\section*{From bulk to roughness-limited conductivity: comments on one formula}

A metal film of thickness $d$ has one smooth wall and one rough wall. Its conductivity $\sigma$ along the film, divided by the conductivity $\sigma_0$ of the same metal in bulk, is
\begin{equation}
r(K)=\frac{\sigma}{\sigma_0}=\frac32\left[\frac{1+K}{K^{3/2}}\arctan\sqrt K-\frac1K\right],\qquad
K=\frac{S_0k_F^4\,l}{3\pi d}.
\label{eq:main}
\end{equation}
Here $k_F$ is the Fermi wave number, $l$ the bulk mean free path and $S_0$ the height correlation of the rough wall, integrated over the plane.

\paragraph{The question.} A model free-electron metal film is 15 nm thick at 300 K, with $S_0=0.0002$ nm$^4$. Its assumed parameters are $k_F=8$ nm$^{-1}$ and, at this temperature, $l=40$ nm. How does $\sigma$ respond, in sign and size, if one condition is changed at a time:
\begin{enumerate}
\item[(a)] the thickness is reduced to 7.5 nm;
\item[(b)] the second wall becomes equally rough, with no correlation between the walls;
\item[(c)] the rms height of the roughness is halved, with its lateral correlation unchanged;
\item[(d)] the film is cooled to 75 K, with the assumed law $l\propto1/T$?
\end{enumerate}
All quantities that are not named in a change keep their values. The comments on the formula come first, because the answers rest on them.

\subsection*{Comments on the formula}

\paragraph{``One short-range rough wall.''} The wall at $z=d$ is displaced outward by $h(\mathbf r)$, with zero mean and
\begin{equation}
\langle h(\mathbf r)h(\mathbf r')\rangle=S_0\,\delta(\mathbf r-\mathbf r').
\end{equation}
The delta function stands for a correlation length that is short compared with $1/k_F$. The integral of a squared height over an area gives $S_0$ the unit of length to the fourth power.

\paragraph{Where the matrix element comes from.} An infinite wall cannot be used directly as a perturbation. Let the barrier have a finite height $V_0$, with decay constant $\kappa=\sqrt{2mV_0}/\hbar$, and take the first order in $h$ before $V_0\to\infty$. An outward displacement replaces $V_0$ by zero in a strip of width $h$, so the coupling of subbands $n$ and $n'$ is $-V_0h\,\chi_n(d)\chi_{n'}(d)$. Matching to the decaying tail gives $\chi_n(d)=-\chi_n'(d)/\kappa$ in this limit. With $\chi_n=\sqrt{2/d}\,\sin k_nz$ and $k_n=n\pi/d$,
\begin{equation}
V_{nn'}=-\frac{\hbar^2}{2m}\,h\,\chi_n'(d)\chi_{n'}'(d)
=-(-1)^{n+n'}\frac{\hbar^2k_nk_{n'}}{md}\,h .
\end{equation}
The barrier height has cancelled. For $n=n'$ the result equals $h\,dE_n/dd$ with $E_n=\hbar^2k_n^2/2m$, which confirms the factor and the sign.

\paragraph{From the matrix element to the rate.} To lowest order in the roughness, Fermi's golden rule applies. Each final subband has $m/(2\pi\hbar^2)$ states per area, energy and spin, and roughness conserves spin. Hence
\begin{equation}
\frac1{\tau_n^{w}}=\frac{2\pi}{\hbar}\,S_0\sum_{n'}\left(\frac{\hbar^2k_nk_{n'}}{md}\right)^2\frac{m}{2\pi\hbar^2}
=\frac{\hbar S_0k_n^2}{md^2}\sum_{n'}k_{n'}^2 .
\end{equation}
For many occupied subbands the sum becomes $(d/\pi)\int_0^{k_F}k^2dk=dk_F^3/(3\pi)$. With $u=k_n/k_F$,
\begin{equation}
\frac1{\tau_n^{w}}=\frac{\hbar S_0k_F^5}{3\pi md}\,u^2 .
\label{eq:rate}
\end{equation}
One power of $1/d$ has been cancelled by the number of final subbands.

\paragraph{Why no factor $1-\cos\theta$ appears.} The coupling does not depend on the in-plane momentum transfer. In a field along $x$, the deviation of subband $n'$ from equilibrium is proportional to $\cos\varphi'$. Scattering back into any state averages this over all $\varphi'$ and gives zero. The total scattering rate is therefore also the relaxation rate, with transitions between subbands included. Bulk scattering is taken to randomise the in-plane direction too, at the rate $1/\tau_0=v_F/l$ in every subband, where $v_F=\hbar k_F/m$.

\paragraph{What $K$ compares.} Independent scattering rates add. Dividing Eq.~(\ref{eq:rate}) by $1/\tau_0=\hbar k_F/(ml)$ gives
\begin{equation}
\frac1{\tau_n}=\frac{1+Ku^2}{\tau_0}.
\end{equation}
Thus $K$ is the ratio of wall scattering to bulk scattering for an electron that moves straight at the wall. Electrons that move along the film have $u\to0$ and lose nothing to the wall.

\paragraph{Where the factor $3/2$ comes from.} In a degenerate film, with independent subband populations, the Boltzmann equation gives
\begin{equation}
\sigma=\frac{e^2}{d}\sum_n\frac{m}{\pi\hbar^2}\,\frac{v_F^2(1-u^2)}{2}\,\tau_n ,
\end{equation}
with both spins counted. The sum becomes $(k_Fd/\pi)\int_0^1du$. Division by $\sigma_0=e^2k_F^3\tau_0/(3\pi^2m)$ leaves
\begin{equation}
r(K)=\frac32\int_0^1\frac{1-u^2}{1+Ku^2}\,du .
\label{eq:int}
\end{equation}
The factor $3/2$ makes $r(0)=1$. To integrate, write
\begin{equation}
\frac{1-u^2}{1+Ku^2}=-\frac1K+\frac{1+K}{K}\,\frac1{1+Ku^2},
\end{equation}
and use $\int_0^1du/(1+Ku^2)=\arctan(\sqrt K)/\sqrt K$. This is Eq.~(\ref{eq:main}).

\paragraph{The two ends of the crossover.} For small and large $K$,
\begin{equation}
r\to1-\frac K5\quad(K\to0),\qquad r\to\frac{3\pi}{4\sqrt K}\quad(K\to\infty).
\end{equation}
With $\sigma_0=e^2k_F^2l/(3\pi^2\hbar)$ the second limit reads
\begin{equation}
\sigma\to\frac{e^2}{4\pi\hbar}\sqrt{\frac{3\pi d\,l}{S_0}} .
\end{equation}
The bulk mean free path survives even where the wall dominates. The current is then carried by electrons with $u$ of order $1/\sqrt K$, for which the two scattering rates are comparable. The Fermi wave number cancels at fixed $l$.

The full ratio $r(K)$ stays below both the bulk value 1 and the large-$K$ limit $3\pi/(4\sqrt K)$ throughout the plotted range, and bends gradually from one to the other. The two limiting lines, drawn with it against $K$ on logarithmic axes, cross at $K=5.55$, where the full ratio is only 0.608. The model film, marked at $K=0.232$, lies on the bulk side of this crossing.

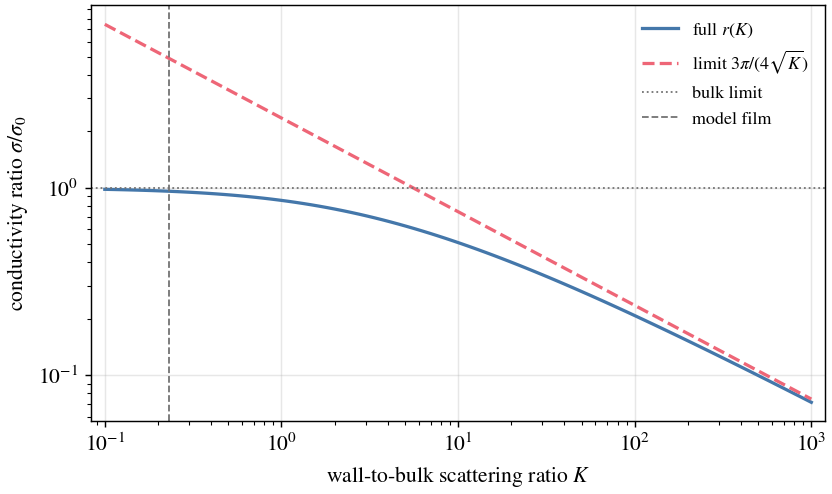

\paragraph{``Many subbands.''} The levels are spaced by $\pi/(k_Fd)$ in $u$, and the integrand varies over a range of order $1/\sqrt K$ when $K$ is large. The integral therefore requires both $k_Fd/\pi\gg1$ and $\sqrt K\ll k_Fd/\pi$. In the model film $k_Fd/\pi=38.2$. The sum over its discrete levels, divided by the same sum for smooth walls, gives 0.9559, while Eq.~(\ref{eq:main}) gives 0.9577.

\paragraph{``Weak enough roughness.''} An electron returns to the rough wall after a time $2d/v_z$, with $v_z=\hbar k_n/m$. Its scattering probability per visit, to lowest order, is
\begin{equation}
\frac{2d}{v_z\tau_n^w}=w\,u,\qquad w=\frac{2S_0k_F^4}{3\pi},\qquad K=\frac{w\,l}{2d}.
\end{equation}
Weak roughness means $w\ll1$. The model film has $w=0.174$. A large $K$ is compatible with a small $w$ if $l\gg d$, because many weak encounters then occur within one bulk mean free path.

\subsection*{Reasoning before calculation}

\paragraph{Two bounds from the integral.} In Eq.~(\ref{eq:int}) the integrand falls with $K$ and is convex in $K$. The deficit $D(K)=1-r(K)$ therefore grows with $K$, but less than in proportion:
\begin{equation}
D(K)<D(gK)<g\,D(K)\qquad(g>1).
\label{eq:bound}
\end{equation}
A second bound follows from the substitution $t=\sqrt K\,u$:
\begin{equation}
\sqrt K\,r(K)=\frac32\int_0^{\sqrt K}\frac{1-t^2/K}{1+t^2}\,dt .
\end{equation}
Both the integrand and the range grow with $K$, so $\sqrt K\,r$ increases. If $K$ rises by a factor $g$, then $r$ falls by less than a factor $\sqrt g$.

\paragraph{The starting point.} The original film has $K=0.232$, $r=0.9577$ and $D=0.0423$. Primes denote values after a change.

\paragraph{(a) Thinner film.} The bulk conductivity stays the same, but the electron visits the wall twice as often. So $K$ doubles and $\sigma$ falls. By Eq.~(\ref{eq:bound}) the deficit less than doubles, which confines $\sigma'/\sigma$ to the interval from $(1-2D)/(1-D)=0.9559$ to 1.

\paragraph{(b) Second rough wall.} The slope of $\chi_n$ has the same magnitude at both walls. The cross term between uncorrelated heights averages to zero, so the two wall rates add and $K$ again doubles. The conductivity must fall by the same factor as in (a). The sheet conductance $\sigma d$ distinguishes the cases: in (a) it carries an additional factor $1/2$ from the thickness.

\paragraph{(c) Smaller heights.} Heights enter $S_0$ as a square, so $S_0$ and $K$ fall to a quarter. The conductivity rises. More than a quarter of the deficit remains, which places $\sigma'/\sigma$ between 1 and $(1-D/4)/(1-D)=1.033$.

\paragraph{(d) Cooling.} The mean free path and $\sigma_0$ both rise by a factor of 4, and so does $K$. The ratio $r$ falls, although the wall itself has not changed. The conductivity $\sigma=r\sigma_0$ nevertheless rises, because $r$ falls by less than $\sqrt4$. This gives a gain between 2 and 4 for any starting $K$. With the known deficit, Eq.~(\ref{eq:bound}) raises the lower limit to $4(1-4D)/(1-D)=3.470$.

\subsection*{Calculation}

Inserting each changed $K$ in Eq.~(\ref{eq:main}) gives
\begin{center}
\begin{tabular}{lccc}
Change & $K'$ & $r(K')$ & $\sigma'/\sigma$\\
\hline
(a) thickness 7.5 nm & 0.464 & 0.9220 & 0.9627\\
(b) both walls rough & 0.464 & 0.9220 & 0.9627\\
(c) half the rms height & 0.0579 & 0.9887 & 1.032\\
(d) cooling to 75 K & 0.927 & 0.8641 & 3.609
\end{tabular}
\end{center}

\paragraph{Reading the first two rows.} The conductivity changes by −3.73 per cent in both cases. The sheet conductance becomes 0.481 times its original value in (a), but 0.963 times in (b). 

\paragraph{Reading the third row.} Halving the rms height raises $\sigma$ by 3.23 per cent. Even a perfectly smooth wall, with $K=0$, would raise it by no more than a factor $1/r=1.044$.

\paragraph{Reading the last row.} Cooling multiplies $\sigma$ by 3.61, whereas the bulk conductivity is multiplied by 4. The deficit grows from 0.0423 to 0.136. Thus the conductivity improves while the fraction of the bulk value that the film attains becomes smaller. The sign of the response depends on which of these two quantities is asked for.